\paragraph{On ``ozonated water flows over the film''.}
The result rests on these premises.
\begin{enumerate}
\item A flat surface carries a film of uniform thickness $h_0$ for $x>0$. Water flows in the direction of $+x$ with velocity $\gamma y$ at height $y$ above the surface, where the shear rate $\gamma$ is uniform. The film step does not alter this flow.
\item The water arrives with ozone concentration $c_0$. Ozone is consumed at the film surface alone, and there so fast that $c=0$. Cleared substrate consumes none.
\item Diffusion along $x$ is dropped. At each instant the concentration field is the steady field that belongs to the present position of the front.
\item Each mole of ozone that reaches the film removes a film volume $V$, whatever thickness is left.
\item The clearing front $x_f(t)$ advances continuously and without pause once it has left $x=0$.
\end{enumerate}

\paragraph{On ``the strip rate falls as $s^{-1/3}$''.}
Let $s$ be the distance behind the start of the reactive surface, counted downstream. Above the inert surface upstream, $c=c_0$ satisfies both the transport equation and the condition of zero wall flux. The water therefore reaches $s=0$ with its full concentration. For $s>0$,
\begin{equation}
\gamma y\,\frac{\partial c}{\partial s}=D\,\frac{\partial^2 c}{\partial y^2},
\qquad c(s,0)=0,\qquad c(0,y)=c(s,\infty)=c_0 ,
\label{eq:transport}
\end{equation}
with $D$ the diffusion coefficient of ozone. Put $c=c_0f(\eta)$ with $\eta=y/\delta(s)$ and $\delta(s)=(9Ds/\gamma)^{1/3}$. Since $\partial\eta/\partial s=-\eta/(3s)$, the left side becomes $-c_0\gamma\delta\,\eta^2f'/(3s)$ and the right side $c_0Df''/\delta^2$. Multiplication by $\delta^2/(c_0D)$ and use of $\delta^3=9Ds/\gamma$ give
\begin{equation}
f''+3\eta^2f'=0,\qquad
f(\eta)=\frac{1}{\Gamma(4/3)}\int_0^{\eta}e^{-z^3}\,dz .
\label{eq:similarity}
\end{equation}
The prefactor follows from $f(\infty)=1$ and $\int_0^\infty e^{-z^3}dz=\Gamma(4/3)$. The flux into the film is $Dc_0f'(0)/\delta(s)$. Multiplied by $V$, it is the rate at which the film thins:
\begin{equation}
r(s)=a\,s^{-1/3},\qquad
a=\frac{VDc_0}{\Gamma(4/3)}\left(\frac{\gamma}{9D}\right)^{1/3}.
\label{eq:rate}
\end{equation}

\paragraph{On ``the boundary layer restarts''.}
At time $t$ the reactive surface starts at $x_f(t)$, so the distance that enters (\ref{eq:rate}) is $s=x-x_f(t)$. A fixed point $x$ thus sees its strip rate grow as the front approaches. Its film is gone when the accumulated removal equals $h_0$. Let $T(x)$ be the time at which this happens, so that $T$ is the inverse function of $x_f$. Then
\begin{equation}
a\int_0^{T(x)}\frac{dt}{\left[x-x_f(t)\right]^{1/3}}=h_0
\qquad\mbox{for every }x>0 .
\label{eq:history}
\end{equation}
The front starts at once, $T(0)=0$. Had it rested at $x=0$ for a time $\tau>0$, the removal at $x$ during that time would have been $a\tau x^{-1/3}$. This exceeds $h_0$ for small enough $x$, so those points would have cleared before $\tau$, against the supposition.

\paragraph{On ``one solves for the front''.}
The unknown $x_f$ stands inside the integral of (\ref{eq:history}). Label each instant by the position $\xi$ of the front at that instant, $t=T(\xi)$. The unknown then enters linearly:
\begin{equation}
\int_0^{x}\frac{dT(\xi)}{(x-\xi)^{1/3}}=\frac{h_0}{a}.
\label{eq:abel}
\end{equation}
This is an Abel equation. To invert it, multiply by $(X-x)^{-2/3}$ and integrate over $x$ from $0$ to $X$. All factors are positive and $T$ increases, so Tonelli's theorem permits the exchange of the integrations:
\begin{equation}
\int_0^{X}dT(\xi)\int_{\xi}^{X}\frac{dx}{(X-x)^{2/3}(x-\xi)^{1/3}}
=\frac{h_0}{a}\int_0^X\frac{dx}{(X-x)^{2/3}}
=\frac{3h_0X^{1/3}}{a}.
\label{eq:exchange}
\end{equation}
In the inner integral set $x=X-(X-\xi)w$. The powers of $X-\xi$ add up to $1-2/3-1/3=0$, and a pure number remains. The further substitution $w=z^3/(1+z^3)$ makes it elementary:
\begin{equation}
\int_0^1\frac{dw}{w^{2/3}(1-w)^{1/3}}
=3\int_0^\infty\frac{dz}{1+z^3}
=\frac{\pi}{\sin(\pi/3)}=\frac{2\pi}{\sqrt3}.
\label{eq:number}
\end{equation}
The left side of (\ref{eq:exchange}) is therefore $(2\pi/\sqrt3)\,T(X)$, and
\begin{equation}
T(X)=\frac{3\sqrt3\,h_0}{2\pi a}\,X^{1/3},
\qquad
x_f(t)=\left(\frac{2\pi a t}{3\sqrt3\,h_0}\right)^{3}.
\label{eq:front}
\end{equation}
No power law was guessed: the inversion shows that (\ref{eq:abel}) admits no other $T$. Conversely, (\ref{eq:front}) gives $dT/d\xi=\sqrt3\,h_0\,\xi^{-2/3}/(2\pi a)$. With this, the left side of (\ref{eq:abel}) becomes $\sqrt3\,h_0/(2\pi a)$ times the number (\ref{eq:number}), which is $h_0/a$ as required.

\paragraph{On ``the rate is infinite at the front''.}
The rate (\ref{eq:rate}) diverges as $s\to0$, yet the front has a finite speed. The film profile resolves this. Stop the removal integral at time $t$, when the front is at $x_f<x$, and set $\xi=xw$:
\begin{equation}
h(x,t)=h_0\left[1-\frac{\sqrt3}{2\pi}\int_0^{x_f/x}\frac{dw}{w^{2/3}(1-w)^{1/3}}\right].
\label{eq:profile}
\end{equation}
By (\ref{eq:number}) the bracket vanishes at $x=x_f$ and is positive for $x>x_f$, so no point ahead of the front clears early. Differentiation of the upper limit gives the slope
\begin{equation}
\frac{\partial h}{\partial x}
=\frac{\sqrt3\,h_0}{2\pi}\,\frac{x_f^{1/3}}{x\,(x-x_f)^{1/3}} .
\label{eq:slope}
\end{equation}
It diverges with the same power as the rate. Their quotient stays finite and tends to the front speed,
\begin{equation}
v=\lim_{x\to x_f}\frac{a(x-x_f)^{-1/3}}{\partial h/\partial x}
=\frac{2\pi a}{\sqrt3\,h_0}\,x_f^{2/3}=\frac{3x_f}{t},
\label{eq:speed}
\end{equation}
which agrees with the time derivative of (\ref{eq:front}).

\paragraph{On ``farther than without restarting''.}
The comparison keeps the start of the reactive surface at $x=0$, as if cleared substrate went on consuming ozone like the film. Each point then thins at the constant rate $ax^{-1/3}$ and clears at $h_0x^{1/3}/a$. The front of this case is $x_0(t)=(at/h_0)^3$. At equal times
\begin{equation}
\frac{x_f}{x_0}=\left(\frac{2\pi}{3\sqrt3}\right)^3=\frac{8\pi^3}{81\sqrt3},
\label{eq:ratio}
\end{equation}
which is 1.77. For a given length, the clearing time is shorter by the factor $3\sqrt3/(2\pi)$, or 0.827. Neither factor contains $a$ or $h_0$.

\paragraph{On ``for example''.}
Take an organic antireflective film of 50 nm on a surface of length $L=$ 200 mm along the flow. The model assumes a shear rate $\gamma$ of 1000 s$^{-1}$, a diffusion coefficient $D$ of 0.002 mm$^2$/s, an ozone concentration $c_0$ of 0.5 mol/m$^3$ and a removed volume $V$ of 10 cm$^3$ per mole of ozone. The numbers below are those of this model.

It is convenient to replace $a$ by the strip rate at distance $L$ from the start of the reactive surface, $r_L=aL^{-1/3}$. Equations (\ref{eq:rate}) and (\ref{eq:front}) become
\begin{equation}
r_L=\frac{VDc_0}{\Gamma(4/3)}\left(\frac{\gamma}{9DL}\right)^{1/3},
\qquad
x_f(t)=L\left(\frac{2\pi r_Lt}{3\sqrt3\,h_0}\right)^3 .
\label{eq:scaled}
\end{equation}
The first gives $r_L=$ 4.38 nm/min. After 480 s the front stands at 122 mm, whereas a boundary layer held at $x=0$ would give 69.0 mm. The whole length is clear after $3\sqrt3\,h_0/(2\pi r_L)=$ 566 s, compared with $h_0/r_L=$ 684 s for the fixed layer.

The front with a restarting boundary layer is compared with the front for a layer held at $x=0$ in the plot of position against time, for $h_0=$ 50 nm, $L=$ 200 mm and $r_L=$ 4.38 nm/min. Both fronts start slowly and accelerate, and the restarting one pulls ahead until it reaches the end of the surface. Each curve is flat once the whole length is clear.

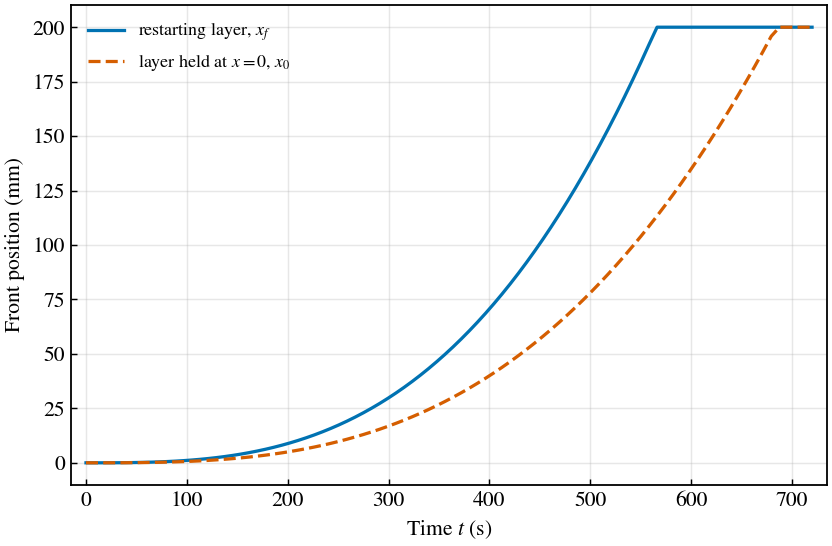

The same numbers test the neglect of the front's motion in premise 3. Seen from the front, the water moves at $\gamma y-v$, while (\ref{eq:transport}) keeps $\gamma y$. By (\ref{eq:speed}) the front speed after 480 s is 0.763 mm/s. At 1 mm behind the start of the reactive surface, the water at height $\delta$ moves at $\gamma\delta=$ 26.2 mm/s. The ratio $v/(\gamma\delta)$ is 0.029 there, and it falls as $s^{-1/3}$ farther downstream.